\section*{The weak-field assumption in Debye relaxation}

Consider a dilute ferrofluid of model particles with the diameter of the CoFe$_2$O$_4$ grains, $d=2a=$ 20 nm. Each particle is blocked: its magnetic moment $m$ is locked to the particle, so the moment turns only when the particle turns. The premises are a stick sphere, overdamped rotation, no interaction between particles, and a field $B(t)=B_0\cos\omega t$ acting on each of them. Debye's result also assumes that the field is weak. This assumption is dropped here.

\subsection*{Where the assumption enters}

Let $z=\cos\theta$ be the projection of the moment direction on the field axis, and let $\xi(t)=mB(t)/k_BT$ compare magnetic with thermal energy. The density $f(z,t)$, normalised on $-1\le z\le 1$, obeys the Smoluchowski equation
\begin{equation}
\frac{\partial f}{\partial t}=D_r\frac{\partial}{\partial z}\left[(1-z^2)\left(\frac{\partial f}{\partial z}-\xi f\right)\right],\qquad D_r=\frac{k_BT}{8\pi\eta a^3},
\end{equation}
with $\eta$ the viscosity of the carrier liquid. Multiply by the Legendre polynomial $P_l(z)$ and integrate by parts. The factor $1-z^2$ removes the boundary terms, and
\begin{equation}
\frac{d\langle P_l\rangle}{dt}=-l(l+1)D_r\langle P_l\rangle+\frac{l(l+1)}{2l+1}D_r\,\xi\left(\langle P_{l-1}\rangle-\langle P_{l+1}\rangle\right).
\end{equation}
Without a field, $\langle P_l\rangle$ decays with the time $\tau_l=1/[l(l+1)D_r]$, so $\tau_1/\tau_2=3$. Write $\tau_D=\tau_1=4\pi\eta a^3/k_BT$. The first two equations become
\begin{align}
\tau_D\frac{d\langle P_1\rangle}{dt}+\langle P_1\rangle&=\frac{\xi}{3}\left(1-\langle P_2\rangle\right),\\
\frac{\tau_D}{3}\frac{d\langle P_2\rangle}{dt}+\langle P_2\rangle&=\frac{\xi}{5}\left(\langle P_1\rangle-\langle P_3\rangle\right).
\end{align}
The weak-field assumption sets $\langle P_2\rangle=0$ in the first equation: the torque is averaged over an isotropic distribution. Let $\xi_0=mB_0/k_BT$, $x=\omega\tau_D$ and $G_1=1/(1-ix)$, with time factor $e^{-i\omega t}$. Then
\begin{equation}
\langle P_1\rangle=\mathrm{Re}\left[\frac{\xi_0}{3}G_1e^{-i\omega t}\right].
\end{equation}
For $n$ particles per volume the magnetisation is $M=nm\langle P_1\rangle$. Define $\chi=\chi'+i\chi''$ as $\mu_0$ times the complex amplitude of $M$ at frequency $\omega$, divided by $B_0$. This gives $\chi=\chi_0G_1$ with $\chi_0=\mu_0nm^2/(3k_BT)$. For electric dipoles $\mu$ in a local field $E$, with $\chi$ the polarisation amplitude over $\varepsilon_0E_0$, the same steps give $\chi_0=n\mu^2/(3\varepsilon_0k_BT)$.

\subsection*{The first correction}

The field also creates alignment, measured by $\langle P_2\rangle$. Insert the linear $\langle P_1\rangle$ into the second equation; $\langle P_3\rangle$ is of order $\xi_0^3$ and drops out at this order. With $G_2=1/(1-2ix/3)$,
\begin{equation}
\langle P_2\rangle=\frac{\xi_0^2}{30}\,\mathrm{Re}\left[G_1+G_1G_2e^{-2i\omega t}\right].
\end{equation}
The alignment has a steady part and a part at $2\omega$. Multiplied by $\xi(t)$, both feed back into the response at $\omega$, the second with weight $1/2$:
\begin{equation}
\chi=\chi_0G_1\left[1-\frac{\xi_0^2}{30}\left(\mathrm{Re}\,G_1+\frac{G_1G_2}{2}\right)\right]+O(\xi_0^4).
\end{equation}
For $\omega\to0$ the bracket becomes $1-\xi_0^2/20$. The equilibrium Langevin function confirms this: $\coth\xi-1/\xi=\xi/3-\xi^3/45+\dots$, and $\cos^3\omega t$ contains $\cos\omega t$ with weight $3/4$.

The imaginary part, which describes the loss, is
\begin{equation}
\frac{\chi''}{\chi_0}=\frac{x}{1+x^2}-\frac{\xi_0^2}{30}\,g(x),\qquad g(x)=\frac{x(21+x^2)}{(1+x^2)^2(9+4x^2)}.
\end{equation}
At $x=1$, the Debye peak, the loss falls by the fraction
\begin{equation}
\Delta=\frac{11}{13}\,\frac{\xi_0^2}{30}.
\end{equation}
The peak also moves. The second derivative of $x/(1+x^2)$ at $x=1$ is $-1/2$, so the new maximum lies at
\begin{equation}
\omega_p\tau_D=1-2g'(1)\,\frac{\xi_0^2}{30},
\end{equation}
where $-2g'(1)=$ 1.29. The peak moves to higher frequency.

\subsection*{Size in the ferrofluid}

Take $T=$ 300 K and $B_0=$ 2 mT. The model assumes a magnetisation of 4 × 10⁵ A/m inside the particle, a viscosity of 1 mPa\,s, and a hydrodynamic diameter equal to $d$. Then:
\begin{itemize}
\item $\tau_D=$ 3.03 µs, which puts the uncorrected peak at 52.5 kHz.
\item The field parameter is $\xi_0=$ 0.809.
\item The loss at $\omega\tau_D=1$ falls by $\Delta=$ 1.85 \%.
\item The peak frequency rises by 2.81 \%.
\end{itemize}
A numerical solution of the moment equations, with $l\le3$ and harmonics up to the third, gives a loss reduction of 1.82 \% at the same frequency.

If the relaxation time is read from the peak as $1/\omega_p$, it comes out too short by 2.81 \% to first order. Because $\tau_D\propto a^3$, the inferred radius is too small by one third of that, 0.938 \%.

The formula for $\Delta$ also sets a field limit. To keep the loss reduction at $\omega\tau_D=1$ below a tolerance $\Delta_{\max}$, the first correction requires
\begin{equation}
B_0<\frac{k_BT}{m}\sqrt{\frac{13}{11}\,30\,\Delta_{\max}}.
\end{equation}
For $\Delta_{\max}=$ 1 \% the limit is 1.47 mT. Since $m\propto d^3$ at fixed magnetisation, doubling the diameter lowers this limit by a factor of 8.

The field limit follows from setting the first correction $\Delta$ equal to the tolerance $\Delta_{\max}$; the plot shows this step together with the numerical solution of the moment equations, as functions of $B_0$ at $\omega\tau_D=1$, with $d=$ 20 nm, $T=$ 300 K and a particle magnetisation of 4 × 10⁵ A/m held fixed. At the crossing with $\Delta_{\max}=$ 1 \%, at 1.47 mT, the two curves nearly coincide. At stronger fields they separate, and the first correction overestimates the loss reduction.

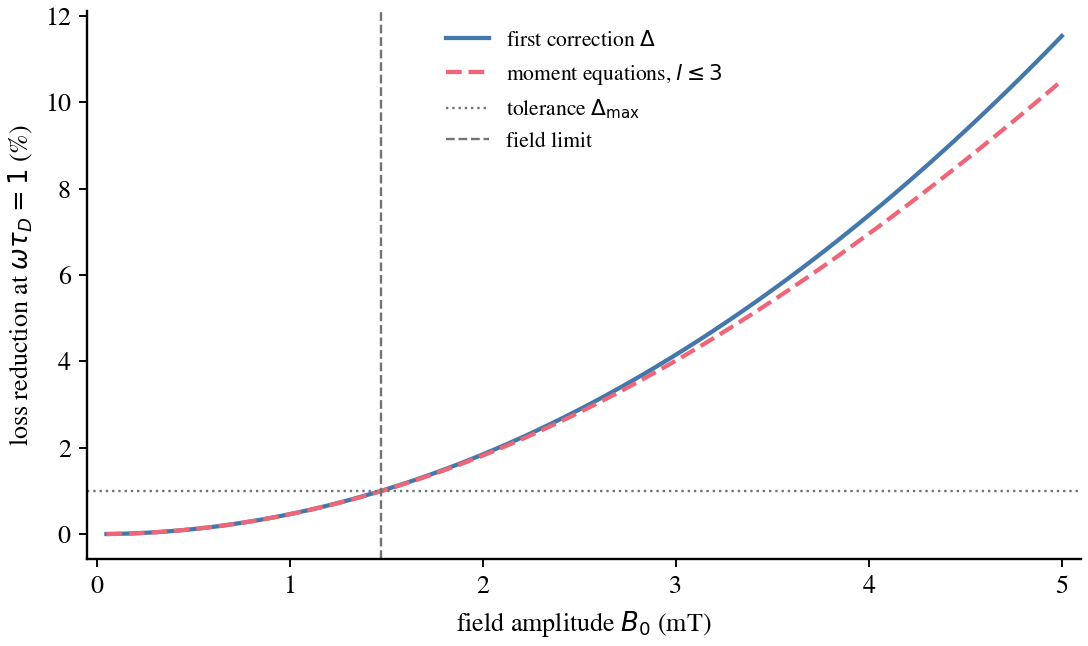

